# Appendix: Response of the Chern–Simons polarisation of Bi₂Se₃ to changed conditions

## 1. The question

A wide, flat slab of Bi₂Se₃ has magnetic layers on all its faces. Their magnetisation points outwards everywhere and opens a gap in the surface states. A uniform magnetic field $\mathbf B$ along the outward normal $\hat z$ of the top face polarises the slab. One condition is then changed at a time: the direction of the field, the size of the surface gap, the magnetisation of the faces, the electrical boundary condition, the thickness, or the symmetry of the bulk. What are the sign and the size of each effect?

The premises are as follows.

- The Fermi level lies in the bulk gap and in the surface gaps, and the temperature is low enough for thermal carriers to be left out.
- The surfaces do not couple to each other.
- $\mathbf B$ denotes the field inside the slab and is held fixed in magnitude. Polarisation and surface charge are counted from their values at $\mathbf B=0$.
- A short-circuited metal envelope, separated from the slab by an insulating layer of vanishing thickness, keeps the electric field inside at zero unless stated otherwise.
- The bulk has time-reversal symmetry and $\theta=\pi$ modulo $2\pi$. The outward magnetisation is taken to select the branch $\theta=+\pi$.

The field is 2 T, and the slab is 30 lattice constants $c$ thick. With the compiled value $c=$ 28.636 Å (Luo 2012) the thickness is $d=$ 85.9 nm.

## 2. The result used

**Conventions.** The electron charge is $-e$ with $e>0$. The Berry connection of the occupied cell-periodic states is $A_a=i\langle u|\partial_a u\rangle$, and for one band $F_{ab}=\partial_aA_b-\partial_bA_a$. The indices $x,y,z$ denote derivatives with respect to crystal momentum, $X$ a derivative with respect to the position $x$, and $t$ a derivative with respect to time.

**Current at first order in a gradient.** Let the crystal vary slowly in time and along $x$. The semiclassical equations of motion of a wave packet contain the band energy $\varepsilon$ and the curvatures. Both enter linearly as sources, so the curvature sources can be followed separately:

$$\dot z=F_{tz}+\dot x\,F_{Xz}+\dot k_x F_{xz},\qquad \dot x=F_{tx}+\dot x\,F_{Xx},\qquad \dot k_x=-F_{tX}-\dot k_xF_{xX}.$$

The density of states in phase space is $D/(2\pi)^3$ with $D=1+F_{xX}$. The last two equations give $D\dot x=F_{tx}$ and $D\dot k_x=-F_{tX}$. Inserted into the first, they yield

$$D\dot z=F_{tz}+\big[F_{tz}F_{xX}+F_{tx}F_{Xz}+F_{tX}F_{zx}\big].$$

The bracket is the second Chern form in the variables $t,z,x,X$. Multiplied by $-e$ and integrated over the filled band, it is the topological current at first order in the gradient. The gradient also perturbs the states inside the term $F_{tz}$. That perturbative part is kept apart from the topological one.

**Magnetic field.** In the gauge with vector potential $Bx$ along $y$, the states depend on $x$ through $k_y=K_y+eBx/\hbar$, where $K_y$ is the canonical wave number. Hence $\partial_X=(eB/\hbar)\,\partial_y$, and the bracket becomes $(eB/\hbar)\,\mathbf F_t\cdot\boldsymbol\Omega$, with $\mathbf F_t=(F_{tx},F_{ty},F_{tz})$ and $\boldsymbol\Omega=(F_{yz},F_{zx},F_{xy})$. The energy sources give the same expression with $\mathbf F_t$ replaced by $\nabla_k\varepsilon/\hbar$. This is a divergence in momentum space, because $\nabla_k\cdot\boldsymbol\Omega=0$, and it integrates to zero over a filled isolated band.

For a group of occupied bands the gauge-covariant form of the term has the matrix curvature $F_{ab}=\partial_aA_b-\partial_bA_a-i[A_a,A_b]$ and a trace:

$$\frac{dP_z}{dt}=-\frac{e^2B}{\hbar}\int\frac{d^3k}{(2\pi)^3}\,\mathrm{Tr}\,\mathbf F_t\cdot\boldsymbol\Omega .$$

**Chern–Simons form.** Let the basis of occupied states be smooth and periodic in the Brillouin zone. Define

$$C=\int d^3k\,\epsilon_{ijk}\,\mathrm{Tr}\Big[A_i\partial_jA_k-\frac{2i}{3}A_iA_jA_k\Big].$$

A variation of the connection gives $\delta C=2\int d^3k\,\mathrm{Tr}\,\delta\mathbf A\cdot\boldsymbol\Omega$, since the surface terms cancel by periodicity. Therefore $dC/dt=2\int d^3k\,\mathrm{Tr}\,\mathbf F_t\cdot\boldsymbol\Omega$, and integration over time leads to

$$\boxed{\;\mathbf P=\frac{\theta}{2\pi}\frac{e^2}{h}\,\mathbf B,\qquad \theta=-\frac{1}{4\pi}\,C\;}$$

**The ambiguity.** A periodic change of basis $g(\mathbf k)$ adds to $C$ the Chern–Simons integral of $A_i=ig^\dagger\partial_ig$. For $g=\exp(iw\,\hat{\mathbf k}\cdot\boldsymbol\sigma)$, with $w$ rising from 0 at the centre of a ball to $\pi$ at its boundary and $g=-1$ outside, $\theta$ changes by $-2\pi$. The bulk thus fixes $\theta$ modulo $2\pi$, and the gapped surface selects the branch.

**Role of time reversal.** Time reversal reverses $\mathbf B$ and leaves $\mathbf P$ unchanged, so it takes $\theta$ to $-\theta$. Both 0 and $\pi$ are compatible with this modulo $2\pi$. The perturbative coefficient has no such ambiguity and must vanish in a time-reversal symmetric bulk.

**Starting value.** For $\theta=\pi$ the polarisation is $P_0=e^2B/2h=$ 3.87 × 10⁻⁵ C/m², directed along $+\hat z$. Written as $P_0=\alpha_H H$ with $H=B/\mu_0$, the coefficient is

$$\alpha_H=\frac{\mu_0e^2}{2h}=\frac{\alpha}{c_0},$$

where $\alpha$ is the fine-structure constant and $c_0$ the speed of light. Its value is 24.3 ps/m. The top face carries the charge density $+P_0$ and the bottom face $-P_0$, which is half an elementary charge per flux quantum $h/e$.

## 3. Predictions by reasoning

**(a) The field is tilted.** The coefficient is a single number multiplying $\mathbf B$, with no preferred crystal axis. The polarisation turns with the field and keeps its magnitude. The charge on the top face falls with the cosine of the tilt angle, and charge appears on side faces.

**(b) The surface gap is doubled.** The formula contains $\theta$ and natural constants, and no surface energy. As long as the gap stays open with the same sign, nothing changes.

**(c) The magnetisation of every face is reversed.** Time reversal maps the old surfaces onto the new ones and leaves the bulk as it was. The branch goes from $+\pi$ to $-\pi$. At unchanged field the polarisation reverses with equal size.

**(d) Only the bottom magnetisation is reversed.** The top face keeps its charge $+P_0$. The bottom face belongs to the branch $-\pi$, and its outward normal is $-\hat z$. The two minus signs make its charge $+P_0$ as well. The dipole moment of the two faces about the midplane vanishes, and a net charge remains. By charge conservation it has to come from outside. The boundary between the two branches at the bottom edge of the slab, where the surface Hall conductivity jumps by $e^2/h$, is taken to be connected to a reservoir.

**(e) The envelope is removed.** The surface charges now produce a field inside the slab that opposes $\mathbf P_0$. The dielectric response reduces the total polarisation but cannot reverse it. A voltage appears, with the top face positive.

**(f) The isolated slab is made twice as thick.** The polarisation is a bulk density and does not change. The internal field is the same over twice the distance, so the voltage doubles.

**(g) The bulk loses time-reversal and inversion symmetry.** These two symmetries then no longer tie $\theta$ to $\pi$, and the term $m_5$ below shifts it. A model for the region of the band inversion is

$$H=\hbar v(k_x\Gamma_1+k_y\Gamma_2+k_z\Gamma_3)+m\Gamma_4+m_5\Gamma_5,$$

with $\Gamma_{1,2,3}=\sigma_x\otimes s_{x,y,z}$, $\Gamma_4=\sigma_z\otimes 1$, $\Gamma_5=\sigma_y\otimes1$ and $m>0$. The Pauli matrices $s$ act on spin and $\sigma$ on the two orbitals. The term $m_5$ is odd under time reversal and under inversion. A unitary rotation generated by $\Gamma_4\Gamma_5$ turns the vector $(m,m_5)$ and leaves the first three terms alone. It does not depend on $\mathbf k$, so $\theta$ must change at a constant rate with the angle $\varphi=\arctan(m_5/m)$. Reversing $m_5$ must reverse the shift. The rate, including its sign, is left to the calculation.

## 4. Calculation

**Tilt.** For a tilt of 60° the top charge density is $P_0\cos\vartheta=$ 1.94 × 10⁻⁵ C/m². A side face whose outward normal points along the in-plane component of the field receives $P_0\sin\vartheta=$ 3.36 × 10⁻⁵ C/m². The sum of the squares is still $P_0^2$.

**Surface gap.** Prediction (b) can be checked from the surface alone. Take one surface Dirac cone with energies $\pm\sqrt{\hbar^2v_s^2k^2+\Delta^2}$. The magnitude of its Hall conductivity is

$$|\sigma_{xy}|=\frac{e^2}{h}\int_0^\infty \frac{\hbar^2v_s^2|\Delta|\,k\,dk}{2(\hbar^2v_s^2k^2+\Delta^2)^{3/2}}=\frac{e^2}{2h}.$$

The substitution $q=\hbar v_sk/|\Delta|$ removes both the velocity and the gap. By the Streda relation the surface charge density changes with $B$ at this rate, which reproduces $P_0$. The sign of the conductivity follows the sign of $\Delta$, in agreement with (c).

**Reversed magnetisation.** Reversal on all faces changes the polarisation from $P_0$ to $-P_0$, a step of $-e^2B/h=$ −7.75 × 10⁻⁵ C/m². This corresponds to a change of $\theta$ by $-2\pi$. Reversal on the bottom face alone gives a mean polarisation of zero and a net charge per slab area of $e^2B/h=$ 7.75 × 10⁻⁵ C/m².

**Removed envelope.** With no free charge on the wide slab and no field outside, the normal component of $\mathbf D$ vanishes:

$$\varepsilon_0\varepsilon_rE+P_0=0,\qquad E=-\frac{P_0}{\varepsilon_0\varepsilon_r}.$$

The total polarisation is

$$P=P_0+\varepsilon_0(\varepsilon_r-1)E=\frac{P_0}{\varepsilon_r}.$$

The compiled static dielectric constant is 113 (Rakita 2019, for 300 K, direction not given). It is assumed here to hold along $\hat z$ at the temperature of the slab. Then $E=$ −3.87 × 10⁴ V/m and $P=$ 3.43 × 10⁻⁷ C/m². The voltage of the top face relative to the bottom face is

$$V=-Ed=\frac{P_0d}{\varepsilon_0\varepsilon_r},$$

which gives 3.33 mV.

**Double thickness.** The same formula with $2d$ gives 6.65 mV, at unchanged $E$ and $P$.

**Broken bulk symmetry.** Let $|{\bf d}|=\sqrt{\hbar^2v^2k^2+m^2+m_5^2}$. The projector on the two occupied states is $\mathcal P=(1-H/|{\bf d}|)/2$, and the curvature is $F_{ab}=i\mathcal P[\partial_a\mathcal P,\partial_b\mathcal P]\mathcal P$. With $m_5$ in the role of time, the trace is

$$\mathrm{Tr}\,\mathbf F_{m_5}\cdot\boldsymbol\Omega=\frac{3}{2}\,\frac{(\hbar v)^3m}{|{\bf d}|^5}.$$

The integral over momentum converges, and the model extends it to infinity:

$$\frac{d\theta}{dm_5}=-\frac{1}{2\pi}\int d^3k\,\mathrm{Tr}\,\mathbf F_{m_5}\cdot\boldsymbol\Omega=-\frac{m}{m^2+m_5^2}.$$

The starting value $\theta=\pi$ at $m_5=0$ then gives

$$\theta=\pi-\arctan\frac{m_5}{m},\qquad \frac{P_{\rm CS}}{P_0}=1-\frac{1}{\pi}\arctan\frac{m_5}{m}.$$

The rate is $d\theta/d\varphi=-1$. A positive $m_5/m$ lowers the Chern–Simons polarisation $P_{\rm CS}$, and a negative one raises it. The velocity has dropped out. The perturbative part, which the broken symmetry now permits, is not included in $P_{\rm CS}$.

The gap of the model at $m_5=0$ is $2m$. It is set to the compiled band gap of 0.3 eV (Park 2016), so $m=$ 150 meV. An assumed $m_5$ of 10 meV shifts $\theta$ by −0.0666 rad and changes $P_{\rm CS}$ by −2.12 per cent, to 3.79 × 10⁻⁵ C/m². To lower $P_{\rm CS}$ by one tenth, the model needs $m_5=m\tan(\pi/10)=$ 48.7 meV.

The Chern–Simons polarisation falls throughout as $m_5$ rises, but it flattens on both sides and departs from its tangent at $m_5=0$. The figure shows $P_{\rm CS}/P_0$ against $m_5$ for fixed $m=$ 150 meV, on the branch with $\theta=+\pi$ at $m_5=0$. At the vertical line, where $P_{\rm CS}$ is lowered by one tenth, the tangent is still close to the full result.

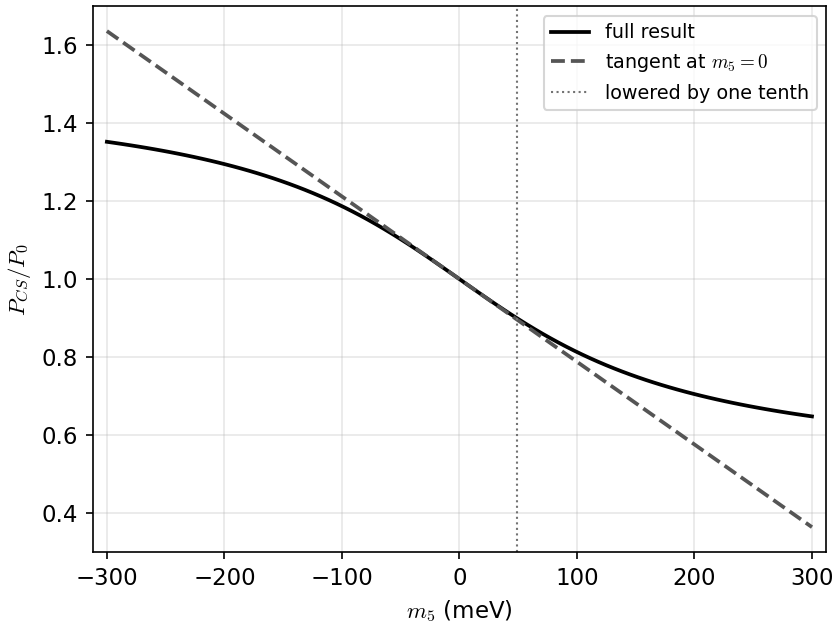

## 5. Summary of the responses

| Changed condition | Quantity | Before | After |
|---|---|---|---|
| (a) field tilted by 60° | top charge density (C/m²) | 3.87 × 10⁻⁵ | 1.94 × 10⁻⁵ |
| (b) surface gap doubled | polarisation (C/m²) | 3.87 × 10⁻⁵ | 3.87 × 10⁻⁵ |
| (c) all faces reversed | polarisation (C/m²) | 3.87 × 10⁻⁵ | −3.87 × 10⁻⁵ |
| (d) bottom face reversed | net charge per slab area (C/m²) | 0 | 7.75 × 10⁻⁵ |
| (e) envelope removed | total polarisation (C/m²) | 3.87 × 10⁻⁵ | 3.43 × 10⁻⁷ |
| (f) isolated slab, thickness doubled | voltage (mV) | 3.33 | 6.65 |
| (g) bulk term $m_5$ of 10 meV | Chern–Simons polarisation (C/m²) | 3.87 × 10⁻⁵ | 3.79 × 10⁻⁵ |

The surface gap does not enter as long as it stays open with the same sign. Reversing the surface magnetisation changes $\theta$ by a whole $2\pi$ on the faces concerned, so the surface charge density there changes by one elementary charge per flux quantum. The bulk term $m_5$ moves $\theta$ continuously, with a sign set by $m_5/m$. The electrical boundary condition leaves $\theta$ alone and acts through the dielectric response.